# Copper redeposited in a trench: a model with three strips

## The claim and its premises

**Student:** Copper is sputtered from the floor of a long trench of width $w$ and depth $d$, with aspect ratio $A=d/w$. The floor emits a thickness $h$. The claim is that the fraction $f$ of the atoms that leaves the trench, and the mean thickness $\bar t$ that lands on each sidewall, are

$$f=\sqrt{1+A^2}-A,\qquad \bar t=\frac{h}{2}\,\frac{1+A-\sqrt{1+A^2}}{A}.\tag{1}$$

The atoms start from every point of the floor and fly in every upward direction. How can a model with a handful of unknowns give that without approximating something?

**Lecturer:** Three unknowns will do it. First we fix the premises that define our model of the copper trench.

1. The trench is infinitely long and rectangular in cross-section. The coordinate $x$ runs across it from the left wall, $y$ along it, and $z$ upward from the floor.
2. The floor emits uniformly, and no other surface emits.
3. The emission is assumed to follow the cosine law. An atom enters the solid angle $d\Omega$ at an angle $\gamma$ from the surface normal with probability $\cos\gamma\,d\Omega/\pi$.
4. Atoms fly in straight lines without collisions, and an atom that passes through the opening does not return.
5. The sticking probability is assumed to be 1. The deposit stays where it lands and has the same number density $n$ of atoms as the floor.
6. The outline of the trench is held fixed while we count the atoms, so the deposit is calculated to first order in $h$.

**Student:** That list mentions neither the energy of the ions nor the binding energy of copper. Where have they gone?

**Lecturer:** Once $h$ and the angular law are specified, they have no further place to enter, because a straight path ends at the same point whatever the speed. The density drops out too. Per unit length of trench the floor emits $nwh$ atoms. A wall that receives a fraction $F_{\mathrm w}$ of them carries the mean thickness

$$\bar t=\frac{nwh\,F_{\mathrm w}}{nd}=\frac{h\,F_{\mathrm w}}{A}.\tag{2}$$

A flat floor cannot hit itself, and the two walls are mirror images, so $f=1-2F_{\mathrm w}$. The whole problem is to find $F_{\mathrm w}$.

## Two rules for flat strips

**Student:** You are about to work in the cross-section. But the atoms also fly along the trench, and a cosine law in space need not be a cosine law in a plane.

**Lecturer:** Then we project it. The walls are the same at every $y$, so the projection of a path on the $xz$ plane decides which surface is hit. Write the direction of flight as $(\cos\psi\sin\theta,\ \sin\psi,\ \cos\psi\cos\theta)$. Here $\theta$ is the angle between the projected path and the normal, $\psi$ is the angle out of the cross-section, and both run from $-\pi/2$ to $\pi/2$. Then $d\Omega=\cos\psi\,d\psi\,d\theta$ and $\cos\gamma=\cos\psi\cos\theta$. The probability density of $\theta$ is

$$p(\theta)=\frac{\cos\theta}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi=\frac{1}{2}\cos\theta.\tag{3}$$

It is a cosine law again, normalised to 1, and the flight along the trench is included in it.

Now take a convex polygon in the cross-section. Call each side a strip, and let strip $i$ have length $L_i$. Define $F_{ij}$ as the fraction of uniform cosine emission from strip $i$ that arrives at strip $j$. Join an element $ds_i$ to an element $ds_j$ by a line of length $r$, which makes angles $\theta_i$ and $\theta_j$ with the two inward normals. Seen from the first element, the second subtends the angle $\cos\theta_j\,ds_j/r$. With Eq. (3),

$$G_{ij}\equiv L_iF_{ij}=\int\!\!\int\frac{\cos\theta_i\cos\theta_j}{2r}\,ds_j\,ds_i.\tag{4}$$

Call $G_{ij}$ the exchange length of the pair.

**Student:** That is a double integral, and you promised three unknowns.

**Lecturer:** We need two of its properties and can leave it unevaluated. The integrand is unchanged when $i$ and $j$ are swapped. Also, every path from a strip ends on one of the other strips, so the fractions add up to 1. These give a reciprocity rule and a sum rule:

$$G_{ij}=G_{ji},\qquad \sum_{j\ne i}G_{ij}=L_i.\tag{5}$$

**Student:** I object to the first one. It relates what the floor sends to the wall to what the wall sends to the floor. By your own premises the wall sends nothing, and nothing here is in equilibrium.

**Lecturer:** The fraction from wall to floor says where atoms would go if the wall emitted by the cosine law. It is an auxiliary number defined by Eq. (4), and its relation to the reverse fraction follows from swapping two labels in an integral. We count the actual copper with the fractions that start on the floor.

## The three-strip model

**Student:** Then take the four sides of the trench: floor, opening and two walls. Why would I want three?

**Lecturer:** Try four. By the mirror symmetries of a rectangle, the four pairs of adjacent sides share one exchange length $g$. The floor and the opening have another, $G_{\mathrm{fo}}$, and the two walls have a third, $G_{\mathrm{ww}}$. The sum rules reduce to

$$g+G_{\mathrm{fo}}+g=w,\qquad g+G_{\mathrm{ww}}+g=d.$$

These are two equations for three unknowns, and they leave $g$ open. In general, $N$ strips have $N(N-1)/2$ exchange lengths and $N$ sum rules, and the two counts agree at $N=3$. Two flat strips enclose no area, so the triangle is also the smallest enclosure.

Let strip 1 be the floor and strip 2 the left wall. Let strip 3 be the diagonal from the top of the left wall to the right end of the floor. Their lengths are

$$L_1=w,\qquad L_2=d,\qquad L_3=\ell=\sqrt{w^2+d^2}.$$

The rules (5) become

$$\begin{pmatrix}1&1&0\\1&0&1\\0&1&1\end{pmatrix}\begin{pmatrix}G_{12}\\G_{13}\\G_{23}\end{pmatrix}=\begin{pmatrix}L_1\\L_2\\L_3\end{pmatrix}.$$

The determinant is not zero, so the solution is unique. Add two of the equations and subtract the remaining one:

$$G_{12}=\frac{L_1+L_2-L_3}{2},\quad G_{13}=\frac{L_1+L_3-L_2}{2},\quad G_{23}=\frac{L_2+L_3-L_1}{2}.\tag{6}$$

The right angle played no part in this step, so Eq. (6) holds for any triangle.

**Student:** But there is no diagonal in the trench. You have solved a different cavity, with a sloping roof.

**Lecturer:** The diagonal is a counting surface, and atoms pass through it. A triangle is convex, so a straight path from the floor to the left wall stays inside it and meets the wall first. A straight path that has crossed the diagonal cannot cross it again, so it cannot reach the left wall. The same atoms therefore hit that wall in the triangle and in the trench, and

$$F_{\mathrm w}=F_{12}=\frac{w+d-\ell}{2w}=\frac{1+A-\sqrt{1+A^2}}{2}.$$

It follows that

$$f=1-2F_{12}=\frac{\ell-d}{w}=\sqrt{1+A^2}-A,\qquad \bar t=\frac{h\,G_{12}}{d}=\frac{h}{2}\,\frac{1+A-\sqrt{1+A^2}}{A}.$$

That is Eq. (1). Its square root is the length of the diagonal in units of the width.

**Student:** I would have said that the atoms crossing the diagonal are the ones that escape. Yet $F_{13}$ is not $f$.

**Lecturer:** Some of them are on their way to the right wall. By mirror symmetry that share is $F_{12}$, and subtracting it gives $F_{13}-F_{12}=(\ell-d)/w=f$, as before.

## A shallow copper trench in numbers

**Student:** Show me where the copper goes in a definite case.

**Lecturer:** Take a model trench of width 120 nm and depth 50 nm, so that $A$ is 0.417, and let its floor emit 2 nm of copper. The diagonal measures 130 nm. Equation (6) gives 20 nm for $G_{12}$, 100 nm for $G_{13}$ and 30 nm for $G_{23}$. Dividing by the length of the emitting strip gives the fractions $F_{ij}$.

| From | To floor | To left wall | To diagonal |
|---|---|---|---|
| Floor | 0 | 0.167 | 0.833 |
| Left wall | 0.400 | 0 | 0.600 |
| Diagonal | 0.769 | 0.231 | 0 |

Each row adds up to 1. Each wall takes the fraction 0.167, the escaping fraction is 0.667, and the mean deposit is 0.800 nm. In terms of volume per unit length of trench, the floor emits 240 nm², of which 160 nm² leaves and 40 nm² lands on each wall. These values belong to the model, with its assumed cosine law and unit sticking.

The auxiliary row has a use as well. Since $G_{12}=dF_{21}$, the mean deposit is $\bar t=hF_{21}$. In units of $h$, it equals the fraction that the wall would send to the floor.

## Comparison with the general count

**Student:** So far you have not followed a single atom. I want a count over all starting points and all directions, with no reciprocity and no diagonal.

**Lecturer:** An atom with projected angle $\theta$ moves sideways by $d\,|\tan\theta|$ while it rises to the opening. It escapes if it starts at least that far from the wall it is approaching. The starting points are uniform over the width $w$, so the escaping share at this angle is $1-A|\tan\theta|$. That share falls to zero at the angle $\theta_m$ with $\tan\theta_m=1/A$, and it is zero beyond. For any angular density that is even in $\theta$,

$$f=2\int_0^{\theta_m}p(\theta)\,(1-A\tan\theta)\,d\theta.\tag{7}$$

Insert Eq. (3), with $\sin\theta_m=1/\sqrt{1+A^2}$ and $\cos\theta_m=A/\sqrt{1+A^2}$:

$$f=\Big[\sin\theta+A\cos\theta\Big]_0^{\theta_m}=\frac{1+A^2}{\sqrt{1+A^2}}-A=\sqrt{1+A^2}-A.$$

The three-strip model and the full count agree at every $A$. Here are four cases, with the integral (7) also evaluated numerically.

| $A$ | $f$ from three strips | $f$ from the integral | $\bar t/h$ |
|---|---|---|---|
| 0.1 | 0.905 | 0.905 | 0.475 |
| 0.417 | 0.667 | 0.667 | 0.400 |
| 0.75 | 0.500 | 0.500 | 0.333 |
| 2 | 0.236 | 0.236 | 0.191 |

**Student:** Equation (7) suggests something smaller than your triangle. Send half of the atoms at $+\theta_0$ and half at $-\theta_0$. That is two beams and one parameter.

**Lecturer:** It gives $f=1-A\tan\theta_0$ as long as this is positive. The expansion of Eq. (1) for a shallow trench is $f=1-A+A^2/2-\dots$, so matching the first-order term requires $\tan\theta_0=1$. For our trench the two beams then give an escaping fraction of 0.583 instead of 0.667, and a mean deposit of 1 nm instead of 0.800 nm.

More beams do not remove the defect. Any finite set of fixed directions with fixed weights gives a piecewise linear function of $A$. Equation (1) has

$$\frac{d^2f}{dA^2}=(1+A^2)^{-3/2}>0,$$

so the two cannot coincide on any interval of $A$. The triangle keeps every direction inside the exchange lengths, and it groups the surfaces instead.

**Student:** Then does the triangle work by an accident of the rectangle?

**Lecturer:** Take any convex quadrilateral with corners $P,Q,R,S$ in order. Let $PQ$ be the floor and $RS$ the opening, and let each pair of letters also denote a length. The diagonal $QS$ cuts off a triangle containing the floor and the wall $SP$, whose exchange length is $(PQ+SP-QS)/2$ by Eq. (6). The diagonal $PR$ does the same for the other wall and gives $(PQ+QR-PR)/2$. Subtract both from $PQ$, as the sum rule requires:

$$G_{\mathrm{fo}}=\frac{(PR+QS)-(SP+QR)}{2}.\tag{8}$$

This is Hottel's crossed-string rule: half the difference between the sum of the crossed lengths and the sum of the uncrossed ones. It is the three-strip solution used twice. For the rectangle it gives $G_{\mathrm{fo}}=\ell-d$, which supplies the equation that the four-strip attempt lacked.

For walls that lean outward, each with its top set back by $b$, Eq. (8) gives the escaping fraction

$$f_b=\frac{\sqrt{(w+b)^2+d^2}-\sqrt{b^2+d^2}}{w}.$$

A setback of 20 nm in our trench raises the escaping fraction to 0.790. The remaining copper is shared between two walls of length $\sqrt{b^2+d^2}$, and its mean thickness normal to them is 0.468 nm.

## What the mean contains

**Student:** Back to vertical walls. You treated the whole wall as one strip. Haven't you assumed that the deposit is uniform?

**Lecturer:** The fraction $F_{12}$ counts arrivals wherever they land. Uniformity was required of the emission, and we can get the distribution of the arrivals from the same model. Let strip 2 be the part of the wall below height $z$, and run the diagonal to that height. Then

$$G_{12}(z)=\frac{w+z-\sqrt{w^2+z^2}}{2}.$$

The deposit below $z$ has the volume $hG_{12}(z)$ per unit length of trench. Its derivative is the local thickness,

$$t(z)=\frac{h}{2}\left(1-\frac{z}{\sqrt{w^2+z^2}}\right).\tag{9}$$

We can check this against Eq. (4). For a floor point at $x$ and a wall point at $z$, the two cosines are $z/r$ and $x/r$, with $r^2=x^2+z^2$. Therefore

$$t(z)=\frac{h}{2}\int_0^w\frac{xz}{(x^2+z^2)^{3/2}}\,dx,$$

which integrates to Eq. (9). The thickness tends to $h/2$ at the foot of the wall and decreases with height. In our trench it falls from 1 nm at the foot to 0.615 nm at the rim.

**Student:** So a later etch that removes the mean thickness would not clean the wall.

**Lecturer:** Correct. Suppose that step strips the same thickness from every point of the deposit. To clear the whole wall it must remove at least $h/2$, whatever the aspect ratio. If it removes $\bar t$, copper remains below the height $z_*$ at which $t(z_*)=\bar t$. Solving Eq. (9) gives

$$z_*=\frac{wq}{\sqrt{1-q^2}},\qquad q=1-\frac{2\bar t}{h}.$$

For our trench the lowest 24.5 nm of each wall stays coated.

**Student:** I still distrust the shallow limit. As $A\to0$ everything escapes, so the deposit ought to vanish. Your formula does not seem to go to zero.

**Lecturer:** It goes to $h/2$. Use the identities $(\sqrt{1+A^2}-A)(\sqrt{1+A^2}+A)=1$ and $\tfrac{1}{2}\left[(1+A)^2-(1+A^2)\right]=A$ to rewrite Eq. (1) as

$$f=\frac{1}{A+\sqrt{1+A^2}},\qquad \bar t=\frac{h}{1+A+\sqrt{1+A^2}}.$$

Both decrease as $A$ grows. For small $A$ each wall captures the fraction $A/2$ to leading order, and that does vanish. But the wall's area is $A$ times that of the floor, so the ratio in Eq. (2) stays finite. Equation (9) says the same thing: it does not contain $d$, so a shallow wall carries the thick bottom part of the profile that a deep wall would carry.

For large $A$, both $f$ and $\bar t/h$ approach $\tfrac{1}{2}A^{-1}$. The captured share then tends to 1, and it is spread over a growing wall. In between, setting $f=1/2$ gives $1+A^2=(A+1/2)^2$, or $A=3/4$. More than half of the copper escapes from any trench shallower than that.

## The part played by the cosine law

**Student:** Your triangle used lengths and nothing else. Doesn't that make the answer independent of the angular law?

**Lecturer:** The law entered through the symmetry of Eq. (4). To see its effect, replace premise 3 by an assumed narrower law, $(2/\pi)\cos^3\gamma\,d\Omega$, which is also normalised to 1. The projection that gave Eq. (3) now contains the integral of $\cos^4\psi$, equal to $3\pi/8$, and yields $p(\theta)=\tfrac{3}{4}\cos^3\theta$. The integrand of the exchange length becomes $3\cos^3\theta_i\cos\theta_j/(4r)$. It changes when the labels are swapped, so our proof of reciprocity is lost.

The direct count (7) still applies, and it gives

$$f_3=\frac{3}{2}\left[\sin\theta-\frac{\sin^3\theta}{3}+\frac{A\cos^3\theta}{3}\right]_0^{\theta_m}=\frac{2+A^2}{2\sqrt{1+A^2}}-\frac{A}{2}.$$

The difference from the cosine result is

$$f_3-f=\frac{A}{2}\left(1-\frac{A}{\sqrt{1+A^2}}\right),$$

which is positive for every $A>0$. In our trench the escaping fraction rises from 0.667 to 0.795. By Eq. (2) with $F_{\mathrm w}=(1-f_3)/2$, the mean deposit falls from 0.800 nm to 0.492 nm.

The aspect ratio $A$ is varied in the figure, which shows the escaping fraction between vertical walls for each of our three angular laws, with our trench marked at $A$ = 0.417. The narrower law lies above the cosine law at every $A>0$, while the two beams start with the same slope as the cosine law but let nothing escape beyond $A=1$. The remaining curve is the mean deposit $\bar t/h$ for the cosine law, which starts at $1/2$ and approaches $f$ as the trench deepens.

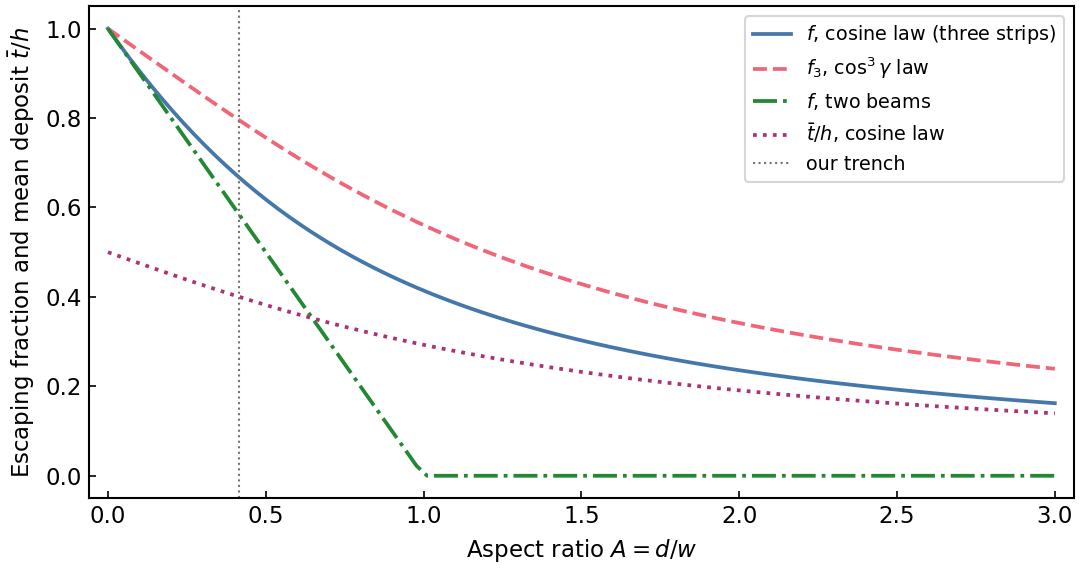

**Student:** So the cosine law makes the exchange lengths symmetric, straight flight lets me close the triangle with a counting surface, and unit sticking turns first arrivals into deposit.

**Lecturer:** Yes, and the three sum rules then fix the exchange length of floor and wall at $(w+d-\ell)/2$. Under premises 1 to 6, at every aspect ratio, the fraction $(\ell-d)/w$ of the copper escapes and each wall carries the mean thickness $h(w+d-\ell)/(2d)$.